# Which composition profile gives uniform polarisation doping when the polarisation bows?

## Question

I want to grade a film from GaN at $z=0$ to AlN at $z=L$, with $L=$ 500 nm, so that the polarisation charge is spread evenly through the thickness. With $x$ the Al fraction, I describe the polarisation by

$$P(x)-P(0)=ax+bx^2 .$$

With $b\neq0$ a linear grade doesn't give a constant charge density. When I ask for a constant density instead, I get a quadratic equation for $x$ with two roots.

Which root is the right one, and why? Is there a stack of a few uniform layers, solvable by hand, that shows both the required profile and the error of the linear grade? I'd like to see it with numbers and next to the general formula.

## Answer

Three uniform layers are enough. Their two interfaces carry equal charge for one composition of the middle layer, and that composition is exactly the value of the continuous profile at $z=L/2$. The same three layers, with a linear choice of composition, also give the exact end-to-end charge ratio of a linear grade.

### Conventions and premises

- $z$ points along the growth direction, and $P$ is the component of the polarisation along $+z$.
- $P$ is the total polarisation, spontaneous plus piezoelectric, and depends on position through the local $x$ alone.
- The composition runs from $0$ to $x_m$. For GaN to AlN, $x_m=1$.
- $a>0$, $b\neq0$ and $a+2bx_m>0$.

The slope $dP/dx=a+2bx$ is linear in $x$, so on $0\le x\le x_m$ it lies between its end values $a$ and $a+2bx_m$. Both are positive, so $P$ rises strictly with $x$.

The bound charge density is $\rho=-dP/dz$. An abrupt interface carries the sheet charge $\sigma=-(P_{\rm above}-P_{\rm below})$. I write the total change of polarisation as

$$\Delta P=ax_m+bx_m^2 .$$

For the numbers I use a model alloy with assumed coefficients $a=$ 0.04 C/m² and $b=$ 0.02 C/m². Then $\Delta P=$ 0.0600 C/m². All compositions and charges below belong to this model.

### The smallest stack

Take three uniform layers:

| Layer | Thickness | Composition |
|---|---|---|
| bottom | $L/4$ | $0$ |
| middle | $L/2$ | $x_1$ |
| top | $L/4$ | $x_m$ |

The interfaces sit at $L/4$ and $3L/4$, the midpoints of the two halves of the film. Each sheet stands for the charge of one half. A single interface would leave no composition to choose, so two interfaces are the minimum.

The sheet charges are

$$\sigma_1=-(ax_1+bx_1^2),\qquad \sigma_2=-(\Delta P-ax_1-bx_1^2).$$

Their sum is $-\Delta P$ for every $x_1$. The middle composition therefore moves charge between the interfaces without changing the total. Setting $\sigma_1=\sigma_2$ gives

$$bx_1^2+ax_1-\tfrac12\Delta P=0,\qquad x_1=\frac{-a\pm\sqrt{a^2+2b\,\Delta P}}{2b}.$$

**Choosing the root.** Insert either root into the slope of $P$:

$$a+2bx_1=\pm\sqrt{a^2+2b\,\Delta P}.$$

The slope is positive everywhere in the allowed range, so the plus sign is required. This argument holds for both signs of $b$.

**Checking that the root lies in the film's range.** Call the end slopes $s_0=a$ and $s_m=a+2bx_m$. Since $s_m^2=a^2+4b\,\Delta P$, the quantity under the root is the mean of the squared end slopes:

$$x_1=\frac{1}{2b}\left[\sqrt{\frac{s_0^2+s_m^2}{2}}-s_0\right].$$

The root mean square lies between $s_0$ and $s_m$, so $x_1$ lies between $0$ and $x_m$. It also exceeds the arithmetic mean of the two slopes, and that mean would correspond to $x_1=x_m/2$. Hence $x_1>x_m/2$ for $b>0$ and $x_1<x_m/2$ for $b<0$.

**Numbers.** The model alloy gives $x_1=$ 0.581. The rejected root is −2.58, which is not a composition. Each interface carries a sheet charge of −0.0300 C/m², or 1.87 × 10¹³ elementary charges per cm² in magnitude.

To see the other sign of bowing, keep $a$ and take an assumed $b=$ −0.01 C/m². The end slope is then 0.0200 C/m², still positive. The middle composition becomes 0.419, and the rejected root is 3.58, which is above 1.

### The same stack with a linear choice

Now set $x_1=x_m/2$, as a linear grade would. The sheet charges become

$$\sigma_1=-\frac{x_m}{2}\left(a+\frac{bx_m}{2}\right),\qquad
\sigma_2=-\frac{x_m}{2}\left(a+\frac{3bx_m}{2}\right).$$

With the first pair of coefficients these are −0.0250 C/m² and −0.0350 C/m², a ratio $\sigma_2/\sigma_1=$ 1.40. This compares the two halves of the film, not its two ends.

The ends follow from the same two numbers. In a continuous linear grade, $x=x_mz/L$ and

$$\rho_{\rm lin}(z)=-\frac{x_m}{L}\left(a+2bx_m\frac{z}{L}\right),$$

which is a straight line in $z$. The mean of a straight line over an interval equals its value at the midpoint. So $2\sigma_1/L$ and $2\sigma_2/L$ are the exact local densities at $L/4$ and $3L/4$. Extending the line through these two points to the ends gives

$$\frac{\rho_{\rm lin}(L)}{\rho_{\rm lin}(0)}=\frac{3\sigma_2-\sigma_1}{3\sigma_1-\sigma_2}=1+\frac{2bx_m}{a}.$$

For the model alloy the ratio is 2: the density at the AlN end is that many times the density at the GaN end.

### The general statement

For a continuous film, constant $\rho$ means that $P$ is linear in $z$. The end compositions fix the line:

$$ax+bx^2=\Delta P\,\frac{z}{L}.$$

Because $P$ rises strictly with $x$, each $z$ has one solution in $[0,x_m]$. The slope argument selects the plus sign again:

$$\boxed{x(z)=\frac{-a+\sqrt{a^2+4b\,(ax_m+bx_m^2)\,z/L}}{2b}}$$

To verify it, call the square root $S(z)$. Then $dP/dx=a+2bx=S$, while differentiating the profile gives $dx/dz=\Delta P/(LS)$. The product is

$$\frac{dP}{dz}=\frac{\Delta P}{L},$$

independent of $z$. The charge density is $\rho=-\Delta P/L$. In the model alloy its magnitude corresponds to 7.49 × 10¹⁷ elementary charges per cm³. The charge is negative, so if mobile carriers alone neutralise it locally, they are holes of this density.

Multiplying numerator and denominator by $a+S$ gives an equivalent form without the factor $2b$ in the denominator:

$$x(z)=\frac{2\,\Delta P\,z/L}{a+S(z)}.$$

At $b=0$ it reduces to $x=x_mz/L$. The linear grade is thus the uniform-charge profile of an alloy without bowing.

### Comparing the stack with the formula

Put $z=L/2$ into the boxed result. The term under the root becomes $a^2+2b\,\Delta P$, and the expression is the $x_1$ of the three-layer stack, with no discretisation error.

The uniform-charge profiles for both signs of bowing are compared here with the linear grade, for $L=$ 500 nm, $a=$ 0.04 C/m² and $b=$ 0.02 or −0.01 C/m². Between the fixed end compositions, the profile runs above the straight line for $b>0$ and below it for $b<0$. At $z=L/2$ the two curves pass through 0.581 and 0.419, the middle compositions of the corresponding stacks.

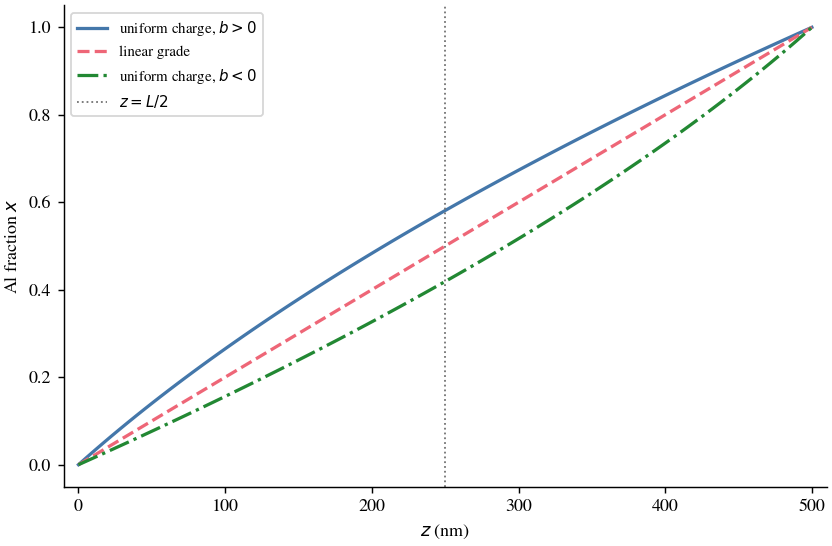

The same holds for more layers. With $N$ interfaces of equal charge, the layer numbered $j=0,1,\dots,N$ must satisfy

$$ax_j+bx_j^2=\frac{j}{N}\Delta P,\qquad\text{so}\qquad x_j=x(jL/N).$$

Every such staircase takes its compositions from the continuous curve. The three-layer stack is the case $N=2$. The case $N=4$ gives the second column of this table, again for the first pair of coefficients:

| $z$ (nm) | $x$ for uniform charge | $x$ in linear grade | $\rho_{\rm lin}/\rho_{\rm uniform}$ |
|---|---|---|---|
| 0 | 0 | 0 | 0.667 |
| 125 | 0.323 | 0.250 | 0.833 |
| 250 | 0.581 | 0.500 | 1 |
| 375 | 0.803 | 0.750 | 1.17 |
| 500 | 1 | 1 | 1.33 |

The last column is $(a+2bx_mz/L)/(a+bx_m)$. It equals 1 at mid-thickness, and the quotient of its last and first entries is the ratio $1+2bx_m/a$ found from the two sheets.

The table also shows how the uniform profile compensates the bowing. Its grading rate is

$$\frac{dx}{dz}=\frac{\Delta P}{L\,(a+2bx)},$$

which falls from 0.00300 nm⁻¹ at the GaN end to 0.00150 nm⁻¹ at the AlN end. Where a step in composition changes $P$ more, the composition must change more slowly.

### If your $a$ is negative

Reversing the crystal's polar axis, with the same growth sequence and strain, changes the sign of $P$ and hence of both $a$ and $b$. The equation $ax+bx^2=\Delta P\,z/L$ is then multiplied by $-1$ on both sides, so $x(z)$ stays the same and the bound charge changes sign. For a strictly falling $P(x)$ with $a<0$, insert $-a$ and $-b$ into the boxed formula and use $\rho=-\Delta P/L$ with the original coefficients. The carriers that neutralise the charge are then electrons.